# Hydrogen in an amorphous carbon hard mask from a resonant fluorine-19 yield

A beam of $^{19}\mathrm{F}$ ions enters a hard mask made of carbon and hydrogen. The reaction $^{1}\mathrm{H}+{}^{19}\mathrm{F}\to{}^{16}\mathrm{O}+{}^{4}\mathrm{He}+\gamma$ has a resonance, and a detector counts the gamma rays. The aim is to turn the count into the ratio of hydrogen to carbon atoms. Hydrogen enters twice: it is the target of the reaction, and it helps to slow the ions.

## Conventions

- $n_M$ and $n_H$ are the numbers of carbon and hydrogen atoms per volume. All hydrogen is taken as $^{1}\mathrm{H}$.
- $\varepsilon_M$ and $\varepsilon_H$ are the stopping cross-sections per atom (energy times area), taken at the resonance energy.
- $x$ is the path length along the beam, and $E$ is the kinetic energy of the ion in the laboratory.
- The stopping contributions add, so the mean energy loss per path length is
$$S=n_M\varepsilon_M+n_H\varepsilon_H .$$
- $\sigma(E)$ is the resonant cross-section, taken as zero outside a narrow energy window.
- $N$ is the number of ions, and $\eta$ is the mean number of counts per reaction, the same at every depth in the layer.
- $Y$ is the mean count after background subtraction and dead-time correction. The constant of the measurement is
$$C=N\eta\int\sigma(E)\,dE .$$

**Pause.** Suppose $\sigma$ is tabulated against the centre-of-mass energy. Must its integral be rescaled?

Yes. For non-relativistic motion with hydrogen at rest, $E_{\mathrm{cm}}=E\,m_H/(m_H+m_F)$. The integral over $E_{\mathrm{cm}}$ must therefore be multiplied by $(m_H+m_F)/m_H$. With masses of 1.0078 amu and 18.9984 amu this factor is 19.9.

## Route 1: follow one ion down its path

Let every ion have the same energy $E(x)$ at path length $x$. It enters a uniform segment at $x_1$ with energy $E_1$ above the window and leaves it at $x_2$ with energy $E_2$ below the window.

In a step $dx$ the reaction probability is $n_H\sigma(E(x))\,dx$. The total probability per ion is taken as so small that the loss of ions by reaction can be dropped. Then
$$Y=N\eta\,n_H\int_{x_1}^{x_2}\sigma(E(x))\,dx .$$

**Predict the next step.** The cross-section is known as a function of energy, but the integral runs over path length. Which substitution helps?

The ion slows by $dE=-S\,dx$. The minus sign reverses the limits:
$$Y=N\eta\,n_H\int_{E_2}^{E_1}\frac{\sigma(E)}{S}\,dE .$$

Within the narrow window $S$ is taken as constant, so it leaves the integral. What remains is $C$:
$$Y=\frac{C\,n_H}{n_M\varepsilon_M+n_H\varepsilon_H}.$$

**Predict the next step.** Hydrogen stands above and below the fraction bar. How can it be isolated?

Multiply by the denominator and collect the terms in $n_H$:
$$Y n_M\varepsilon_M=n_H\,(C-\varepsilon_H Y).$$

For $n_M>0$ and $Y>0$ the left side is positive, so $C-\varepsilon_H Y>0$. Division gives
$$\boxed{\frac{n_H}{n_M}=\frac{\varepsilon_M Y}{C-\varepsilon_H Y}}$$

## Route 2: count the path spent at each energy

Now the energy loss is random, and no function $E(x)$ is used. Let $f(x,E)\,dE$ be the probability that an ion has an energy in $dE$ after path length $x$. All ions start at $x=0$ with energy $E_0$ above the window, and the layer is modelled as uniform for all $x\ge 0$.

The losses are modelled as drift and diffusion in energy. The mean energy falls by $S$ per path length and the variance grows by $B$ per path length, with $S>0$ and $B>0$ constant:
$$\frac{\partial f}{\partial x}=S\frac{\partial f}{\partial E}+\frac{B}{2}\frac{\partial^2 f}{\partial E^2},\qquad f(0,E)=\delta(E-E_0).$$

**Predict the next step.** The yield does not ask where an ion reacts. Which variable can be integrated away?

Integrate over $x$ and define
$$\Phi(E)=\int_0^\infty f(x,E)\,dx ,$$
the mean path length spent per unit energy. At fixed $E$ the drift carries the distribution away, so $f\to0$ as $x\to\infty$. The transport equation becomes
$$-\delta(E-E_0)=S\,\Phi'+\frac{B}{2}\Phi'' .$$

Integrate from an energy $E<E_0$ up to infinity, where $\Phi$ and $\Phi'$ vanish. After a change of sign on both sides,
$$S\,\Phi+\frac{B}{2}\Phi'=1,\qquad \Phi(E)=\frac1S+K e^{-2SE/B}.$$

**Pause.** What fixes $K$?

Take energy intervals of equal width below $E_0$. An ion first reaches each of them at its upper edge. Since $S$ and $B$ are constant, the mean path length it then spends inside is the same for every such interval. The exponential would make it differ from one interval to the next, so $K=0$ and
$$\Phi(E)=\frac1S\qquad(E<E_0).$$

The variance rate $B$ has dropped out. With reaction losses dropped as before, the mean count is the path length at each energy, weighted with the reaction rate per path length:
$$Y=N\eta\,n_H\int\sigma(E)\,\Phi(E)\,dE=\frac{C\,n_H}{S}.$$

To reach the ratio by another piece of algebra, take the reciprocal:
$$\frac1Y=\frac{\varepsilon_H}{C}+\frac{\varepsilon_M}{C}\,\frac{n_M}{n_H}.$$

The reciprocal count is linear in $n_M/n_H$. Solving for that ratio gives $n_M/n_H=(C-\varepsilon_H Y)/(\varepsilon_M Y)$, whose inverse is the boxed result.

## What each route assumes

Both routes use additive stopping, uniform composition, a small reaction probability, a depth-independent $\eta$ and a resonance window crossed wholly inside the layer.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Energy at a given path length | One value for all ions | A distribution |
| Energy loss | Deterministic, $dE=-S\,dx$ | Drift and diffusion with constant $S$ and $B$ |
| Stopping | Constant within the window | Constant at all energies of the model |
| Uniform region | The segment in which the window is crossed | All $x\ge0$ |

Route 1 thus allows $S$ to vary with energy outside the window. Route 2 allows the ions to spread in energy.

## Work a reading

Take a model hard mask and a made-up reading of 3000 counts for 10¹³ ions. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $\eta$ | 0.02 |
| $\int\sigma\,dE$ | 6 × 10⁻²¹ eV cm² |
| $\varepsilon_M$ | 1.5 × 10⁻¹³ eV cm² |
| $\varepsilon_H$ | 3 × 10⁻¹⁴ eV cm² |

These give $C=$ 1.20 × 10⁻⁹ eV cm².

**Predict.** If hydrogen's own stopping is left out, will the inferred ratio be too high or too low?

Setting $\varepsilon_H=0$ in the boxed result enlarges its denominator, so the ratio comes out too low. Here it would be 0.375, whereas the full formula gives $n_H/n_M=$ 0.405. The hydrogen atomic fraction, $n_H/(n_H+n_M)$, is 28.8 percent in the model.

With hydrogen's own stopping included, the inferred ratio rises ever more steeply with the count, whereas without it the ratio follows a straight line. The figure plots both against $Y$ at fixed $C=$ 1.20 × 10⁻⁹ eV cm² and $\varepsilon_M=$ 1.5 × 10⁻¹³ eV cm², with $\varepsilon_H=$ 3 × 10⁻¹⁴ eV cm² in the full formula. The gap is small at the reading of 3000 counts and widens towards higher counts.

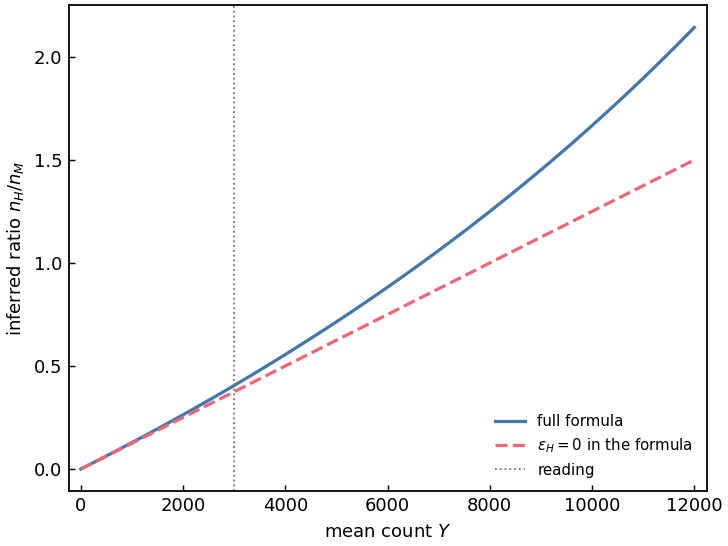

The ratio needs no atomic density, but the depth does. Assume $n_M=$ 10²³ cm⁻³. Let the beam enter at normal incidence, with 600 keV above the resonance energy, a mask 800 nm thick. With constant $S$, the mean energy reaches the resonance at a depth of 370 nm, inside the mask.

Now check the count forwards. Give the resonance an assumed Gaussian shape with a standard deviation of 20 keV, and integrate along the path with the inferred $n_H$. Without energy spread the integral returns 3000.0 counts. With an assumed variance rate $B=$ 2 keV²/nm it returns 3000.0 counts. The spread changes the depths at which the reactions occur, while the count agrees with $C n_H/S$ in both cases.

## Two questions to finish

**1. What happens to the yield as $n_H/n_M$ grows without limit?**

The reciprocal form gives $Y\to C/\varepsilon_H$. Added hydrogen then supplies targets and stopping in the same proportion, so the yield saturates. For the model this limit is 40000 counts.

**2. How does a small relative error in $Y$ pass to the ratio $r=n_H/n_M$?**

With $C$, $\varepsilon_M$ and $\varepsilon_H$ fixed, differentiation of the boxed result gives
$$\frac{dr}{r}=\frac{C}{C-\varepsilon_H Y}\,\frac{dY}{Y}.$$

For the reading above the factor is 1.08. If the count is Poisson distributed, with no background or dead-time correction, its relative standard deviation is estimated as $1/\sqrt Y$, or 1.83 percent. To first order, that of the ratio is 1.97 percent.